SPECTRAL SPECKLE OF COHERENT WAVEGUIDE BACKSCATTER

STATEMENT

A single-mode waveguide occupies 0 ≤ z ≤ L. Light of frequency f enters at z = 0, and weak random scattering along the guide returns part of it coherently. Let r(f) be the reflected amplitude for unit input amplitude and R = |r|² the reflectance. Angle brackets denote the average over an ensemble of guides with the same statistics.

For a long, low-loss, weakly scattering guide:

(A) At one frequency, R is exponentially distributed: the probability that R exceeds t is exp(−t/⟨R⟩).

(B) The normalised covariance of the reflectances at f and f + Δf,

K(Δf) = [⟨R(f)R(f+Δf)⟩ − ⟨R(f)⟩⟨R(f+Δf)⟩] / [⟨R(f)⟩⟨R(f+Δf)⟩],

is

K = (sin x / x)², with x = 2π n_g L Δf/c.

Here n_g is the group index and c the speed of light in vacuum. The first zero of K lies at Δf = ν₀ = c/(2 n_g L).

(C) With power attenuation coefficient α and q = αL, the covariance becomes

K = [q²/(q² + x²)] · [1 + sin²x / sinh²q],

which returns to (B) as q → 0.

Conventions and premises

• Fields vary in time as exp(−iωt), so the forward wave varies as exp(iβz), where β is the propagation constant.
• The backscatter coupling κ(z) is a real Gaussian random function with zero mean and ⟨κ(z)κ(z′)⟩ = S δ(z − z′). S has the unit of an inverse length.
• "Weakly scattering" means that r is kept to first order in κ.
• "Long" means the limit βL → ∞. "Low-loss" means the limit αL → 0.
• Over the frequencies compared, κ, S, α and n_g are constant, so β(f+Δf) − β(f) = 2π n_g Δf/c.
• The ends of the guide do not reflect.

The proof follows as a chain of problems. Each solution gives its answer first and then derives it.

PROBLEM 1. THE REFLECTED AMPLITUDE

The forward amplitude a(z) and backward amplitude b(z) are scaled so that |a|² and |b|² are powers. They obey

da/dz = (iβ − α/2) a + iκ b,
db/dz = −(iβ − α/2) b − iκ a,

with a(0) = 1 and b(L) = 0. Find r = b(0) to first order in κ, and show that the full equations give R ≤ 1.

Solution

Answer:

r = i ∫₀ᴸ κ(z) exp[(2iβ − α)z] dz.

Proof. At zeroth order b = 0 and a = exp[(iβ − α/2)z]. Insert this a into the second equation and multiply by exp[(iβ − α/2)z]. The left side and the first term on the right combine into a total derivative:

d/dz { b exp[(iβ − α/2)z] } = −iκ exp[(2iβ − α)z].

Integrate from 0 to L. The upper end contributes nothing because b(L) = 0, and the lower end contributes −b(0). This gives the answer. The factor 2β is the round-trip phase per unit length, and exp(−αz) is the round-trip amplitude loss.

For the bound, the full equations give

d(|a|² − |b|²)/dz = −α(|a|² + |b|²),

since the two coupling terms cancel for real κ. The right side is not positive. Therefore 1 − R ≥ |a(L)|² ≥ 0, and R ≤ 1.

PROBLEM 2. SECOND MOMENTS OF THE AMPLITUDE

Set α = 0. Let r₁ and r₂ be the amplitudes at f + Δf and f, with propagation constants β₁ and β₂. Find ⟨r₁r₂*⟩ and ⟨r₁r₂⟩.

Solution

Answer: with x = (β₁ − β₂)L and Y = (β₁ + β₂)L,

⟨r₁r₂*⟩ = S L exp(ix) sin x / x,
⟨r₁r₂⟩ = −S L exp(iY) sin Y / Y.

In particular ⟨R⟩ = S L.

Proof. Write each moment as a double integral over z and z′ using Problem 1. The delta function in ⟨κ(z)κ(z′)⟩ removes one integration:

⟨r₁r₂*⟩ = S ∫₀ᴸ exp[2i(β₁ − β₂)z] dz,
⟨r₁r₂⟩ = −S ∫₀ᴸ exp[2i(β₁ + β₂)z] dz.

The minus sign in the second line is i². Both integrals have the form

∫₀ᴸ exp(2iθz/L) dz = L exp(iθ) sin θ / θ,

with θ = x and θ = Y respectively. Setting x = 0 in the first moment gives ⟨R⟩ = S L.

The premise on the group index turns x into 2π n_g L Δf/c. The second moment satisfies |⟨r₁r₂⟩|/⟨R⟩ ≤ 1/Y, so it vanishes relative to ⟨R⟩ in the limit of a long guide.

PROBLEM 3. THE DISTRIBUTION AT ONE FREQUENCY

Show that R is exponentially distributed in the limit βL → ∞.

Solution

Answer: the probability density of R tends to exp(−R/⟨R⟩)/⟨R⟩.

Proof. The amplitude r is a linear functional of the Gaussian function κ, so its real and imaginary parts are jointly Gaussian with zero mean. Define p = |⟨r²⟩|/⟨R⟩. Problem 2 with β₁ = β₂ = β gives p = |sin(2βL)|/(2βL).

Multiply r by a constant phase factor that makes ⟨r²⟩ real and non-negative. This leaves R unchanged. Write the rotated amplitude as u + iv. Then

⟨u²⟩ + ⟨v²⟩ = ⟨R⟩,
⟨u²⟩ − ⟨v²⟩ = p⟨R⟩,
⟨uv⟩ = 0.

Hence u and v are independent, with variances ⟨R⟩(1 + p)/2 and ⟨R⟩(1 − p)/2. A zero-mean Gaussian variable of variance w satisfies ⟨exp(−su²)⟩ = (1 + 2sw)^(−1/2) for s ≥ 0. The Laplace transform of the distribution of R = u² + v² is therefore

⟨exp(−sR)⟩ = {[1 + s⟨R⟩(1 + p)] [1 + s⟨R⟩(1 − p)]}^(−1/2).

As βL → ∞, p → 0 and the right side tends to 1/(1 + s⟨R⟩). This is the Laplace transform of the exponential density, and the transform determines the distribution. Statement (A) follows by integrating the density from t to infinity.

Two consequences follow. The reflectance lies below one tenth of its mean with probability 1 − exp(−1/10), or 9.52 %. It exceeds three times its mean with probability exp(−3), or 4.98 %.

The exponential law also gives the weight exp(−1/⟨R⟩) to R > 1, which Problem 1 forbids. That weight vanishes as ⟨R⟩ → 0, in keeping with the premise of weak scattering.

PROBLEM 4. THE COVARIANCE BETWEEN TWO FREQUENCIES

For α = 0, find K(Δf), its first zero and its half-maximum offset.

Solution

Answer:

K = (sin x / x)² + (sin Y / Y)²,

and the second term vanishes as βL → ∞. In that limit the first zero is at ν₀ = c/(2 n_g L), and K falls to 1/2 at Δf = 0.443 ν₀.

Proof. For jointly Gaussian variables with zero mean, the Gaussian moment theorem writes a fourth moment as the sum over its three pairings:

⟨r₁r₁*r₂r₂*⟩ = ⟨r₁r₁*⟩⟨r₂r₂*⟩ + |⟨r₁r₂*⟩|² + |⟨r₁r₂⟩|².

The first product is ⟨R₁⟩⟨R₂⟩, which the covariance subtracts. Division of the other two terms by ⟨R₁⟩⟨R₂⟩ = S²L², with the moments of Problem 2, gives the answer. The second term is at most 1/Y², which proves statement (B).

The first zero is at x = π, where 2π n_g L Δf/c = π and so Δf = c/(2 n_g L). In terms of ν₀, x = πΔf/ν₀. The equation sin²x/x² = 1/2 has its smallest positive root at x = 1.392, and division by π gives the half-maximum offset.

The phase that matters is the round-trip phase. Between the two frequencies it changes by 2x for light scattered at z = L and by zero for light scattered at z = 0. At the first zero this difference spans one full turn, and the contributions to ⟨r₁r₂*⟩ cancel.

PROBLEM 5. THE EFFECT OF LOSS

Restore α > 0 and keep the limit βL → ∞. Find ⟨R⟩, K and the correlation bandwidth B, defined as the integral of K over all Δf from −∞ to ∞, with the constant-parameter model extended to all offsets.

Solution

Answer: with q = αL,

⟨R⟩ = S L exp(−q) sinh q / q,
K = [q²/(q² + x²)] · [1 + sin²x / sinh²q],
B = ν₀ q coth q.

Proof. The round-trip loss in Problem 1 inserts exp(−2αz) into the integral for the second moment:

⟨r₁r₂*⟩ = S L ∫₀¹ exp[(2ix − 2q)s] ds = S L [1 − exp(2ix − 2q)]/(2q − 2ix).

At x = 0 this is S L [1 − exp(−2q)]/(2q), which equals the stated ⟨R⟩. For general x, the squared magnitude of the numerator is

[1 − exp(−2q)]² + 4 exp(−2q) sin²x = 4 exp(−2q)(sinh²q + sin²x),

and that of the denominator is 4(q² + x²). Division by ⟨R⟩² gives K, since the moment theorem of Problem 4 applies unchanged. The term from ⟨r₁r₂⟩ is the same function with Y in place of x. It is at most (q coth q)²/Y² and vanishes in the long-guide limit.

For the bandwidth, substitute sin²x = (1 − cos 2x)/2 and use two standard integrals over all real x:

∫ dx/(q² + x²) = π/q,
∫ cos 2x dx/(q² + x²) = π exp(−2q)/q.

They give

∫ K dx = πq {1 + [1 − exp(−2q)]/(2 sinh²q)} = πq [1 + exp(−q)/sinh q] = πq coth q.

Since dΔf = (ν₀/π) dx, B = ν₀ q coth q.

As q → 0, sinh q/q → 1. Then K → (sin x/x)² and B → ν₀. For q > 0 the zeros are lifted: at x = π, K = q²/(q² + π²). As q → ∞, B/q → ν₀, so B approaches cα/(2n_g) in ratio. The length that sets the bandwidth is then 1/α instead of L.

The plot below shows K against Δf/ν₀ in the long-guide limit, for the lossless guide and for q = 1 and q = 3. As q grows, the central peak broadens and the zeros of the lossless curve are lifted.

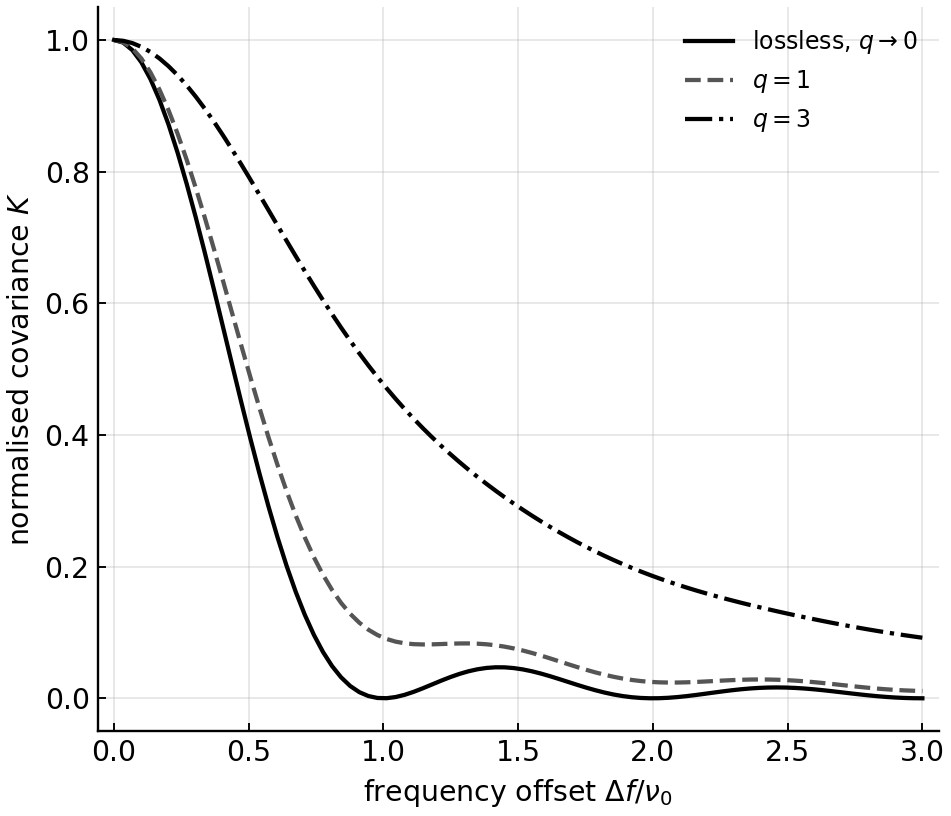

PROBLEM 6. AVERAGING OVER A FREQUENCY SWEEP

The reflectance of one guide is averaged uniformly over a band of width W to give M. Find the variance of M over the ensemble in the long-guide limit.

Solution

Answer:

Var(M)/⟨R⟩² = (2/W) ∫₀ᵂ (1 − ν/W) K(ν) dν ≤ B/W.

Proof. M is (1/W) times the integral of R over the band, so its variance is (1/W²) times the double integral of the covariance over f and f′. The covariance is ⟨R⟩²K(f − f′), and K is even. Pairs of frequencies whose separation lies between ν and ν + dν cover an area 2(W − ν)dν of the square of side W. This yields the single integral.

Since K ≥ 0 and 1 − ν/W ≤ 1, the right side is at most (2/W) times the integral of K from 0 to ∞. That is B/W.

PROBLEM 7. A SILICON WIRE

A silicon wire waveguide has length 1 cm and group index 4.2. The vacuum wavelength is 1550 nm. The model assumes an effective index of 2.4, a propagation loss of 2 dB/cm and a backscatter strength S = 0.001 per cm. Find the speckle scale in frequency and wavelength, the mean reflectance, the covariance with and without loss, and the relative standard deviation of an average over 50 GHz.

Solution

Answer: the first zero of the lossless covariance is at ν₀ = 3.57 GHz, or 28.6 pm in wavelength. With the assumed loss and scattering strength, the mean reflectance is 6.53 × 10⁻⁴, and the sweep average has a relative standard deviation of 26.9 %.

Proof.

Speckle scale. Problem 4 gives ν₀ = c/(2 n_g L) = 3.57 GHz. To first order in Δf, the wavelength offset has magnitude λ²Δf/c, which is 28.6 pm at Δf = ν₀. The lossless covariance reaches one half at 1.58 GHz.

Loss. A loss of D decibels per unit length corresponds to α = D ln(10)/10. Here α = 0.461 per cm and q = αL = 0.461. Problem 5 then gives a half-maximum offset of 1.62 GHz and a correlation bandwidth B = 3.82 GHz. The loss broadens the correlation.

Covariance at selected offsets:

Δf = 1 GHz: K = 0.767 without loss, 0.776 with loss
Δf = 2 GHz: K = 0.311 without loss, 0.336 with loss
Δf = 3 GHz: K = 0.0331 without loss, 0.0594 with loss
Δf = ν₀: K = 0 without loss, 0.0210 with loss

Mean and distribution. Problem 5 gives ⟨R⟩ = S L exp(−q) sinh q/q = 6.53 × 10⁻⁴, or −31.8 dB relative to the input power. This is below one hundredth. By Problem 3, the reflectance at a chosen frequency falls below 6.53 × 10⁻⁵ in a fraction 9.52 % of such wires.

Length condition. With β = 2πn_eff/λ, the sum phase at zero offset is Y = 2βL = 1.95 × 10⁵. The term dropped from K is then at most (q coth q)²/Y² = 3.02 × 10⁻¹¹.

Sweep average. The integral of Problem 6 gives Var(M)/⟨R⟩² = 0.0725. Its square root is 26.9 %, below the bound √(B/W) = 27.6 %.

The lossless scale ν₀ follows from the given length and group index. The mean reflectance, the lossy covariance and the sweep result also rest on the assumed parameters and belong to the model wire.